Half-cycle mass ratio as a test of a metal ALD mechanism

In steady metal ALD, the mass change of each half-cycle, divided by that of the whole cycle, fixes the difference between the masses of the surface groups left by the two pulses. With M the mass of a metal atom, and m_A and m_B the masses of surface groups present after the metal pulse and after the coreactant pulse, both per metal atom deposited in one cycle, the result is

Δm_A/Δm_cycle = 1 + (m_A − m_B)/M
Δm_B/Δm_cycle = (m_B − m_A)/M

A proposed mechanism states m_A and m_B, so it predicts both ratios. The derivation follows, and then its use for Pd from Pd(hfac)₂ and H₂.

1. Premises and notation

One cycle consists of metal pulse A, purge, coreactant pulse B, purge. The mass is read at the end of each purge, so anything that desorbs in a purge is booked to the pulse before it. All masses and numbers of atoms refer to the same unit of projected area.

P1. Each pulse A adds n metal atoms per area, with n > 0. Pulse B and the purges neither add nor remove metal atoms.
P2. The material that accumulates from cycle to cycle is pure metal. Everything else on the sample is counted as surface groups.
P3. Growth is steady: n is the same in every cycle, and so is the coverage of each surface group at each of the two reading points.
P4. The sensor signal is a constant offset plus a constant factor times the mass per area.

Let N_i,A and N_i,B be the numbers of surface groups of kind i per area after pulses A and B, and let μ_i be the mass of one such group. Then

m_A = (1/n) Σ_i N_i,A μ_i
m_B = (1/n) Σ_i N_i,B μ_i

A metal atom that still carries a ligand is counted as metal, and its ligand as a surface group. No atom is therefore counted twice.

The symbols Δm_A and Δm_B denote the changes of mass per area during the half-cycles. They are not changes of m_A and m_B.

2. Mass at the two reading points

Let W_0 be the mass per area of the substrate and of any metal present before cycle 1, without surface groups. At the end of cycle k, P1 and P3 give k n added metal atoms, and the surface groups weigh n m_B:

W_B(k) = W_0 + k n M + n m_B

After the metal pulse of the same cycle, the k-th portion of metal has already arrived, and the surface groups weigh n m_A:

W_A(k) = W_0 + k n M + n m_A

By P2 there is no further term that grows with k.

3. Changes in the half-cycles

The metal pulse of cycle k starts from the state at the end of cycle k − 1:

Δm_A = W_A(k) − W_B(k − 1)
     = [k − (k − 1)] n M + n m_A − n m_B
     = n (M + m_A − m_B)

The coreactant pulse leads from W_A(k) to W_B(k):

Δm_B = W_B(k) − W_A(k) = n (m_B − m_A)

The sum is the change over the cycle:

Δm_cycle = Δm_A + Δm_B = n M

The surface groups cancel in this sum because the surface returns to the same state. Since n M > 0, both half-cycle changes may be divided by it:

R_A = Δm_A/Δm_cycle = 1 + (m_A − m_B)/M
R_B = Δm_B/Δm_cycle = (m_B − m_A)/M

This is the stated result. Replacing all atomic masses by molar masses multiplies numerator and denominator by the Avogadro constant and leaves the ratios unchanged.

4. What the ratios do and do not tell

– R_A + R_B = 1, so the two ratios carry one piece of information: the difference m_A − m_B = M (R_A − 1).
– If R_A > 1, the metal pulse leaves the heavier set of groups and the coreactant pulse lowers the mass. If R_A < 1, the reverse holds.
– The number n cancels. The ratios can be compared with a mechanism without knowing the growth per cycle.
– By P4 the offset of the sensor cancels in each difference and its factor cancels in each quotient.
– Groups that stay on the surface at constant coverage through both pulses add the same mass to m_A and m_B. They cancel, so the ratios cannot reveal them.

5. Mechanism for Pd(hfac)₂ and H₂

The ligand hfac has the composition C₅HF₆O₂ and mass L. A hydrogen atom has mass m_H. An asterisk marks a species bound to the surface.

The mechanism to be tested assumes that x hfac ligands per deposited Pd atom stay on the surface after the metal pulse and are removed by H₂. The other 2 − x leave during the metal pulse as Hhfac, each taking up one hydrogen atom left on the surface by the previous H₂ pulse. The half-reactions per Pd atom are

A: Pd(hfac)₂(g) + (2 − x) H* → Pd + x hfac* + (2 − x) Hhfac(g)
B: x hfac* + H₂(g) → (2 − x) H* + x Hhfac(g)

with 0 ≤ x ≤ 2. In B, the two hydrogen atoms of H₂ are divided into x for Hhfac and 2 − x for the surface. The sum of A and B is

Pd(hfac)₂ + H₂ → Pd + 2 Hhfac

so the surface species cancel, as P3 requires.

Let m_S be the mass, per deposited Pd atom, of groups that remain unchanged through both pulses. Then

m_A = m_S + x L
m_B = m_S + (2 − x) m_H

and the general result becomes

R_A = 1 + [x L − (2 − x) m_H]/M
R_B = [(2 − x) m_H − x L]/M

A balance of the gases confirms this. In pulse A the sample receives M + 2L and loses (2 − x)(L + m_H) per Pd atom. The net gain is

M + 2L − (2 − x)(L + m_H) = M + x L − (2 − x) m_H

which is M R_A. In pulse B it receives 2 m_H and loses x (L + m_H), a net change of (2 − x) m_H − x L, which is M R_B.

The two ends of the range have a direct meaning:

– x = 0: both ligands leave in the metal pulse, and R_A = 1 − 2 m_H/M.
– x = 2: both ligands stay until the H₂ pulse, and R_A = (M + 2L)/M, the mass of the precursor molecule divided by that of the metal atom.

To obtain x from a measured ratio, collect its terms: M (R_A − 1) = x (L + m_H) − 2 m_H. Hence

x = [M (R_A − 1) + 2 m_H]/(L + m_H)

This x is an average over the deposited Pd atoms. One ligand for every Pd atom gives the same ratio as two ligands for half of them and none for the rest.

6. Three kinds of retained hfac

"Retained hfac" can mean three things, and the mass ratio treats them differently.

(a) Ligands retained after the metal pulse and removed by H₂. These are counted by x.

(b) Ligands that stay through both pulses at constant coverage. These belong to m_S and cancel.

(c) Ligands that are buried, so that their number grows with each cycle. These violate P2, and the balance must be redone.

For case (c), let b of the x ligands per Pd atom be buried with their full mass, where 0 ≤ b ≤ x. Pulse A is unchanged, while pulse B now removes x − b ligands:

Δm_A = n [M + x L − (2 − x) m_H]
Δm_B = n [(2 − x) m_H − (x − b) L]
Δm_cycle = n (M + b L)

Let x_app be the value obtained by putting the measured R_A into the formula of section 5, which assumes b = 0. From the first line, x (L + m_H) = Δm_A/n − M + 2 m_H. From the definition of x_app, x_app (L + m_H) = M R_A − M + 2 m_H. Subtracting gives

(x − x_app)(L + m_H) = Δm_A/n − M R_A

Since Δm_A/n = R_A (M + b L), the right-hand side is R_A b L, and

x = x_app + R_A b L/(L + m_H)

For R_A > 0, burial thus makes the formula of section 5 return too small an x. The mass ratio alone cannot separate x from b. A separate count of the Pd atoms deposited per cycle, n, supplies the missing equation: b = (Δm_cycle/n − M)/L.

7. Limits on x from limits on the readings

Suppose that Δm_A > 0 and Δm_B < 0, and define q = −Δm_B/Δm_A. For growth with a net gain per cycle, 0 < q < 1. Then

R_A = Δm_A/(Δm_A + Δm_B) = 1/(1 − q)
R_A − 1 = q/(1 − q)

The derivative of q/(1 − q) is 1/(1 − q)², which is positive, so x increases with q. If each of the two mass changes is known to within ±e, with e smaller than both magnitudes, the extreme values of q are

q_min = (|Δm_B| − e)/(Δm_A + e)
q_max = (|Δm_B| + e)/(Δm_A − e)

For q_max < 1, inserting them into

x = [M q/(1 − q) + 2 m_H]/(L + m_H)

gives the lowest and highest x compatible with the readings. No assumption about a correlation between the two errors is needed.

8. Numerical illustration: a model Pd process

The readings below are made up for a model process that obeys P1 to P4 and the half-reactions of section 5, with no buried hfac (b = 0).

Atomic masses: Pd 106.42 amu, C 12.011 amu, H 1.008 amu, F 18.998 amu, O 15.999 amu.
Ligand mass: L = 5 m_C + m_H + 6 m_F + 2 m_O = 207.05 amu.

Predictions of the mechanism:

x = 0: R_A = 0.981, R_B = 0.0189
x = 1: R_A = 2.94, R_B = −1.94
x = 2: R_A = 4.89, R_B = −3.89

Readings in steady growth:

Δm_A = +58 ng/cm²
Δm_B = −38 ng/cm²
each known to within ±0.5 ng/cm²

The net gain is Δm_cycle = 20 ng/cm². The ratios are

R_A = 2.90
R_B = −1.90

and the number of retained ligands removed by H₂ is

x = 0.982 hfac per deposited Pd atom.

The limits of the readings give q_min = 0.641 and q_max = 0.670, and with them

0.923 ≤ x ≤ 1.05

This interval contains x = 1 and excludes both x = 0 and x = 2. Within the model, the readings therefore agree with an average of one hfac per Pd atom held until the H₂ pulse. They reject complete ligand release in the metal pulse as well as complete retention until the H₂ pulse.

The conversion of the limits on q into limits on x, from section 7, is plotted for the masses of Pd, hfac and H given above and no buried hfac (b = 0). The curve rises ever more steeply with q. Between the marked q_min and q_max it crosses x = 1 and stays well away from both 0 and 2.

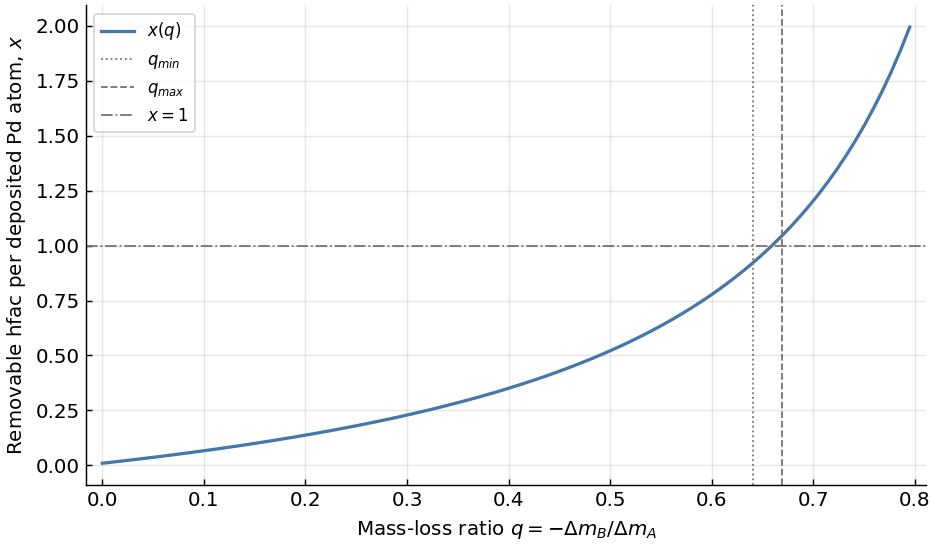

The absolute scale follows from Δm_cycle = n M: each cycle deposits n = 1.13 × 10¹⁴ Pd atoms per cm², and the metal pulse leaves x n = 1.11 × 10¹⁴ removable hfac ligands per cm².